\section*{Effective volume of a rectangular beam in three-point and four-point bending}

\subsection*{Result}

A straight beam of width \(b\) and depth \(h\) rests on two outer supports a distance \(L_o\) apart. Two equal forces \(F/2\), placed symmetrically between the supports and a distance \(L_i\) apart, bend it. The spans satisfy \(0\le L_i<L_o\), and \(F\) denotes the total load. The volume between the outer supports is \(V=bhL_o\). Flaws distributed through the volume set the strength, with Weibull modulus \(m>0\).

The effective volume \(V_{\mathrm{eff}}\) is the volume that fails with the same probability as the beam when it carries a uniform uniaxial tension equal to the peak bending stress \(\sigma_{\max}\). It is
\begin{equation}
V_{\mathrm{eff}}=V\,\frac{1+m\,L_i/L_o}{2(m+1)^2},
\qquad
\sigma_{\max}=\frac{3F(L_o-L_i)}{2bh^2}.
\label{eq:result}
\end{equation}
For \(L_i=0\) the two forces merge into one central force \(F\). This is three-point bending, with
\begin{equation}
V_{\mathrm{eff}}^{(3)}=\frac{V}{2(m+1)^2}.
\label{eq:three}
\end{equation}
The failure probability of the beam is
\begin{equation}
P=1-\exp\!\left[-\frac{V_{\mathrm{eff}}}{V_0}\left(\frac{\sigma_{\max}}{\sigma_0}\right)^{m}\right],
\label{eq:prob}
\end{equation}
where \(\sigma_0\) is the Weibull scale stress that belongs to the reference volume \(V_0\).

\subsection*{Premises and conventions}

Tensile stress is positive. The coordinate \(x\) runs along the beam from the left support. The coordinate \(y\) runs through the depth from the mid-plane and is positive towards the face in tension, so that \(-h/2\le y\le h/2\). The derivation uses the following premises.

\begin{enumerate}
\item The supports and loading rollers exert transverse forces without friction. The weight of the beam is left out, and the deflection is small enough for equilibrium to be written on the undeformed beam.
\item The material is homogeneous and linearly elastic, with the same Young's modulus \(E\) in tension and compression. Plane cross-sections remain plane, so the axial strain is linear in \(y\).
\item The axial stress \(\sigma\) alone governs failure. Shear stresses and the local contact stresses under the rollers are left out of the failure law.
\item The load rises monotonically from zero. A volume element \(dV\) whose stress has risen from zero to \(\sigma\) has failed with probability \(\varphi(\sigma)\,dV\), up to terms of higher order in \(dV\). The function \(\varphi\) is the same at every point:
\begin{equation}
\varphi(\sigma)=
\begin{cases}
\dfrac{1}{V_0}\left(\dfrac{\sigma}{\sigma_0}\right)^{m}, & \sigma>0,\\
0, & \sigma\le 0.
\end{cases}
\label{eq:phi}
\end{equation}
\item Disjoint volume elements fail independently of one another, and the beam fails as soon as one element fails.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: survival of a non-uniformly stressed body.}
Divide the volume \(V\) into \(n\) elements of equal size \(\Delta V=V/n\), and let \(\sigma_k\) be the stress in element \(k\). By premise 5 the body survives when every element survives, and the survival probabilities multiply:
\begin{equation}
1-P=\lim_{n\to\infty}\prod_{k=1}^{n}\left[1-\varphi(\sigma_k)\,\Delta V\right].
\end{equation}
The stress is bounded, so \(\varphi\) is bounded too. The logarithm of each factor is therefore \(-\varphi(\sigma_k)\Delta V\) plus a term of order \((\Delta V)^2\). The sum of the \(n\) second-order terms is of order \(n(V/n)^2=V^2/n\) and vanishes in the limit. The higher-order terms admitted in premise 4, taken as uniformly small over the body, vanish in the same way. The first-order terms form a Riemann sum, which gives
\begin{equation}
1-P=\exp\!\left[-\int_V\varphi(\sigma)\,dV\right]
=\exp\!\left[-\frac{1}{V_0}\int_{\sigma>0}\left(\frac{\sigma}{\sigma_0}\right)^{m}dV\right].
\label{eq:survival}
\end{equation}
Any length of beam that projects beyond the supports carries no bending moment. Its axial stress is zero, it adds nothing to the integral, and the integration may be confined to \(V\).

\paragraph{Step 2: the effective volume as an integral.}
For a volume \(V_{\mathrm{eff}}\) under the uniform tension \(\sigma_{\max}\), the integrand in \eqref{eq:survival} is constant. The survival probability is then
\begin{equation}
\exp\!\left[-\frac{V_{\mathrm{eff}}}{V_0}\left(\frac{\sigma_{\max}}{\sigma_0}\right)^{m}\right].
\end{equation}
By definition this equals the survival probability of the beam. Equating the exponents and cancelling \(V_0\) and \(\sigma_0^m\) gives
\begin{equation}
V_{\mathrm{eff}}=\int_{\sigma>0}\left(\frac{\sigma}{\sigma_{\max}}\right)^{m}dV.
\label{eq:veffdef}
\end{equation}
This also proves \eqref{eq:prob}. What remains is to find the stress field and integrate it.

\paragraph{Step 3: bending moment.}
By symmetry each support carries half of the load, \(F/2\). Let
\begin{equation}
a=\frac{L_o-L_i}{2}
\end{equation}
be the distance from a support to the nearer loading roller. For \(0\le x\le a\), the support reaction is the one force to the left of the section, and the moment is \(M=Fx/2\). For \(a\le x\le L_o-a\), the left loading force acts as well, and
\begin{equation}
M=\frac{F}{2}x-\frac{F}{2}(x-a)=\frac{Fa}{2}.
\end{equation}
For \(L_o-a\le x\le L_o\), symmetry gives \(M=F(L_o-x)/2\). The moment therefore rises linearly, stays constant over the inner span and falls linearly:
\begin{equation}
\frac{M(x)}{M_{\max}}=
\begin{cases}
x/a, & 0\le x\le a,\\
1, & a\le x\le L_o-a,\\
(L_o-x)/a, & L_o-a\le x\le L_o,
\end{cases}
\qquad M_{\max}=\frac{F(L_o-L_i)}{4}.
\label{eq:moment}
\end{equation}

\paragraph{Step 4: stress in a cross-section.}
By premise 2 the axial strain is \(\varepsilon_0+\kappa y\), with \(\kappa\) the curvature, and the stress is \(E(\varepsilon_0+\kappa y)\). By premise 1 there is no axial force. The integral of \(y\) over the section vanishes, so the axial force is \(Ebh\varepsilon_0\), and hence \(\varepsilon_0=0\). The moment of the remaining stress is
\begin{equation}
M=\int_{-h/2}^{h/2}E\kappa y\;y\;b\,dy=E\kappa\,\frac{bh^3}{12}.
\end{equation}
Eliminating \(E\kappa\) gives
\begin{equation}
\sigma(x,y)=\frac{12\,M(x)\,y}{bh^3}.
\end{equation}
The largest value occurs at \(y=h/2\) where \(M=M_{\max}\). It is \(\sigma_{\max}=6M_{\max}/(bh^2)\), which with \eqref{eq:moment} is the peak stress stated in \eqref{eq:result}. Dividing the stress by its peak value separates the two coordinates:
\begin{equation}
\frac{\sigma(x,y)}{\sigma_{\max}}=\frac{M(x)}{M_{\max}}\;\frac{2y}{h}.
\label{eq:separate}
\end{equation}
Since \(M\ge 0\) between the supports, the stress is tensile for \(y>0\) and compressive for \(y<0\), apart from the end sections, where it is zero.

\paragraph{Step 5: integration over the depth.}
Insert \eqref{eq:separate} into \eqref{eq:veffdef}. The integrand does not depend on the position across the width, which contributes the factor \(b\). The condition \(\sigma>0\) limits the depth to \(0<y\le h/2\). With \(v=2y/h\),
\begin{equation}
\int_0^{h/2}\left(\frac{2y}{h}\right)^{m}dy
=\frac{h}{2}\int_0^1 v^m\,dv=\frac{h}{2(m+1)}.
\label{eq:depth}
\end{equation}
The factor \(1/2\) expresses that half of the section is in compression. The factor \(1/(m+1)\) comes from the linear decrease of the tension towards the mid-plane.

\paragraph{Step 6: integration over the length.}
The inner span has relative moment 1 and contributes its own length \(L_i\). Each of the two outer segments has length \(a\) and a linear moment, and contributes
\begin{equation}
\int_0^a\left(\frac{x}{a}\right)^{m}dx=\frac{a}{m+1}.
\end{equation}
Together, with \(2a=L_o-L_i\),
\begin{equation}
\int_0^{L_o}\left(\frac{M(x)}{M_{\max}}\right)^{m}dx
=L_i+\frac{L_o-L_i}{m+1}
=\frac{L_o+mL_i}{m+1}.
\label{eq:length}
\end{equation}

\paragraph{Step 7: assembly.}
The product of the width, \eqref{eq:depth} and \eqref{eq:length} is
\begin{equation}
V_{\mathrm{eff}}=b\;\frac{h}{2(m+1)}\;\frac{L_o+mL_i}{m+1}
=bhL_o\,\frac{1+mL_i/L_o}{2(m+1)^2}.
\end{equation}
With \(V=bhL_o\) this is \eqref{eq:result}. Setting \(L_i=0\) gives \eqref{eq:three}, which completes the proof.

\subsection*{Limits and shares}

Write \(r=L_i/L_o\). As \(r\to1\) at fixed peak stress, the effective volume tends to \(V/[2(m+1)]\). This is the value for a constant moment over the whole length, where the depth integral alone reduces the volume. As \(m\to0\), the effective volume tends to \(V/2\), the volume of the tensile half, because every tensile element then has weight 1.

How strongly does the span ratio affect the effective volume at a given Weibull modulus? The figure shows \(V_{\mathrm{eff}}/V\) against \(m\) for three-point bending (\(r=0\)), for four-point bending with \(r=1/2\), and for the limit \(r\to1\). All three curves start at 1/2 and fall as \(m\) grows, but the three-point curve falls fastest, so the span ratio matters more the larger \(m\) is.

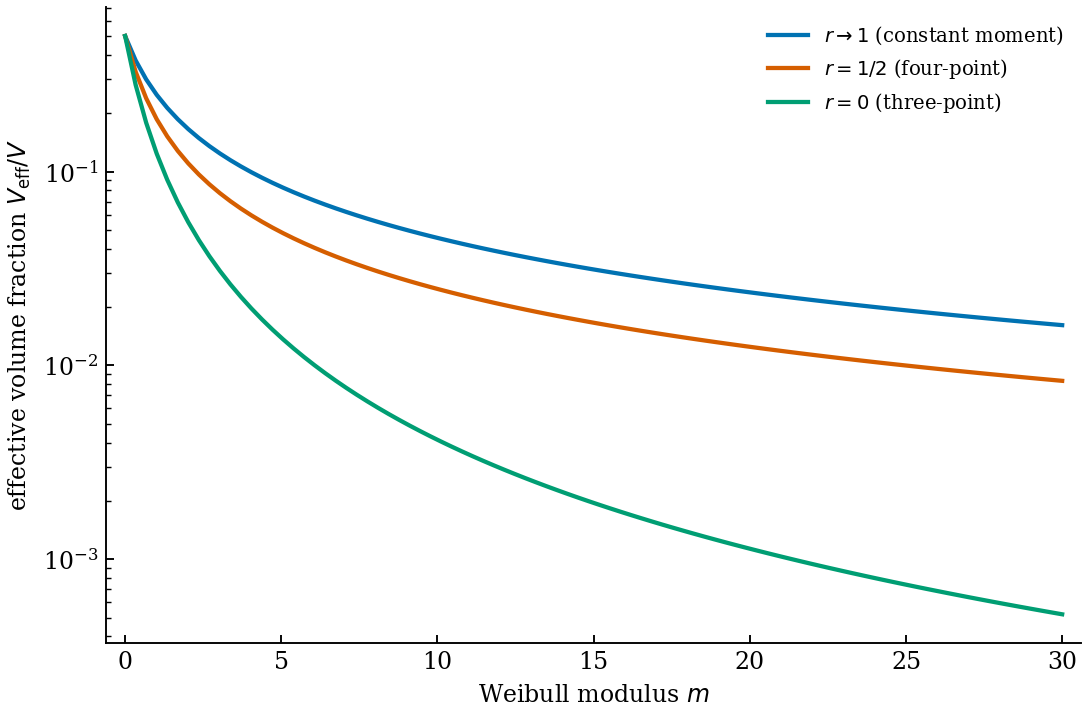

The inner span contributes \(bL_ih/[2(m+1)]=Vr/[2(m+1)]\) to the effective volume. Its share is
\begin{equation}
f_i=\frac{Vr/[2(m+1)]}{V_{\mathrm{eff}}}=\frac{(m+1)r}{1+mr}.
\label{eq:share}
\end{equation}
By \eqref{eq:survival} the exponent of the survival probability divides between the inner span and the outer segments in the proportion \(f_i:(1-f_i)\).

\subsection*{Consequences for strength and load}

The bending strength is the value of \(\sigma_{\max}\) at which the beam fails. Equation \eqref{eq:prob} is its distribution function, with survival probability
\begin{equation}
S(s)=\exp\!\left[-\left(\frac{s}{s_*}\right)^m\right],\qquad
s_*=\sigma_0\left(\frac{V_0}{V_{\mathrm{eff}}}\right)^{1/m}.
\end{equation}
The mean strength is \(\bar\sigma=-\int_0^\infty s\,S'(s)\,ds\). Integration by parts turns this into \(\int_0^\infty S(s)\,ds\), since \(sS(s)\) vanishes at both limits. The substitution \(t=(s/s_*)^m\) then gives
\begin{equation}
\bar\sigma=\frac{s_*}{m}\int_0^\infty t^{1/m-1}e^{-t}\,dt
=s_*\,\Gamma\!\left(1+\frac1m\right).
\label{eq:mean}
\end{equation}
Compare beams of the same material, width, depth and outer span, one in three-point bending and one in four-point bending. The gamma function, \(\sigma_0\) and \(V_0\) cancel, and the ratio of mean strengths is
\begin{equation}
\frac{\bar\sigma^{(3)}}{\bar\sigma^{(4)}}
=\left(\frac{V_{\mathrm{eff}}^{(4)}}{V_{\mathrm{eff}}^{(3)}}\right)^{1/m}
=(1+mr)^{1/m}.
\label{eq:ratio}
\end{equation}
For \(r>0\) this exceeds 1: the three-point beam has the higher mean strength, because less of its volume is highly stressed.

The fracture loads can be ordered the other way. Solving the peak-stress formula in \eqref{eq:result} for \(F\) gives the mean fracture load
\begin{equation}
\bar F=\frac{2bh^2\,\bar\sigma}{3(L_o-L_i)},
\label{eq:load}
\end{equation}
and with \eqref{eq:ratio}
\begin{equation}
\frac{\bar F^{(4)}}{\bar F^{(3)}}=\frac{1}{(1-r)(1+mr)^{1/m}}.
\end{equation}
For \(m\ge1\), Bernoulli's inequality \((1+r)^m\ge1+mr\) gives \((1+mr)^{1/m}\le1+r\). The ratio of loads is then at least \(1/(1-r^2)\), which exceeds 1 for \(0<r<1\). Under this condition the four-point beam breaks at a lower mean peak stress but at a higher mean total load.

The mean strength also fixes the failure probability at a chosen peak stress. Eliminating \(s_*\) between \(S(s)\) and \eqref{eq:mean} gives
\begin{equation}
P(s)=1-\exp\!\left\{-\left[\Gamma\!\left(1+\frac1m\right)\frac{s}{\bar\sigma}\right]^m\right\}.
\label{eq:pmean}
\end{equation}

\subsection*{Illustration: bars from a silicon carbide wafer carrier}

Consider model bars cut from a silicon carbide ceramic wafer carrier, with width \(b=4\) mm and depth \(h=3\) mm. The outer span is \(L_o=40\) mm. The four-point fixture has the inner span \(L_i=20\) mm, and the three-point fixture has \(L_i=0\). The Weibull modulus is assumed to be \(m=10\), and the mean four-point strength is assumed to be 350 MPa. The results below belong to this model.

The volume between the outer supports is \(V=480\) mm\(^3\), and the span ratio is \(r=0.500\). Equation \eqref{eq:result} gives
\begin{equation}
V_{\mathrm{eff}}^{(4)}=11.9\ \mathrm{mm^3},\qquad
V_{\mathrm{eff}}^{(3)}=1.98\ \mathrm{mm^3}.
\end{equation}
By \eqref{eq:share}, the inner span supplies 91.7 \% of the four-point value. The ratio of mean strengths from \eqref{eq:ratio} is 1.20. Equations \eqref{eq:load} and \eqref{eq:pmean} supply the mean fracture loads and the failure probabilities at a common peak stress of 300 MPa:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Four-point & Three-point\\
\hline
Mean strength (MPa) & 350 & 419\\
Mean fracture load (N) & 420 & 251\\
Failure probability at 300 MPa (\%) & 12.2 & 2.14\\
\hline
\end{tabular}
\end{center}

At the same peak stress the three-point bar is less likely to fail, since its effective volume is smaller by the factor \(1+mr=6\).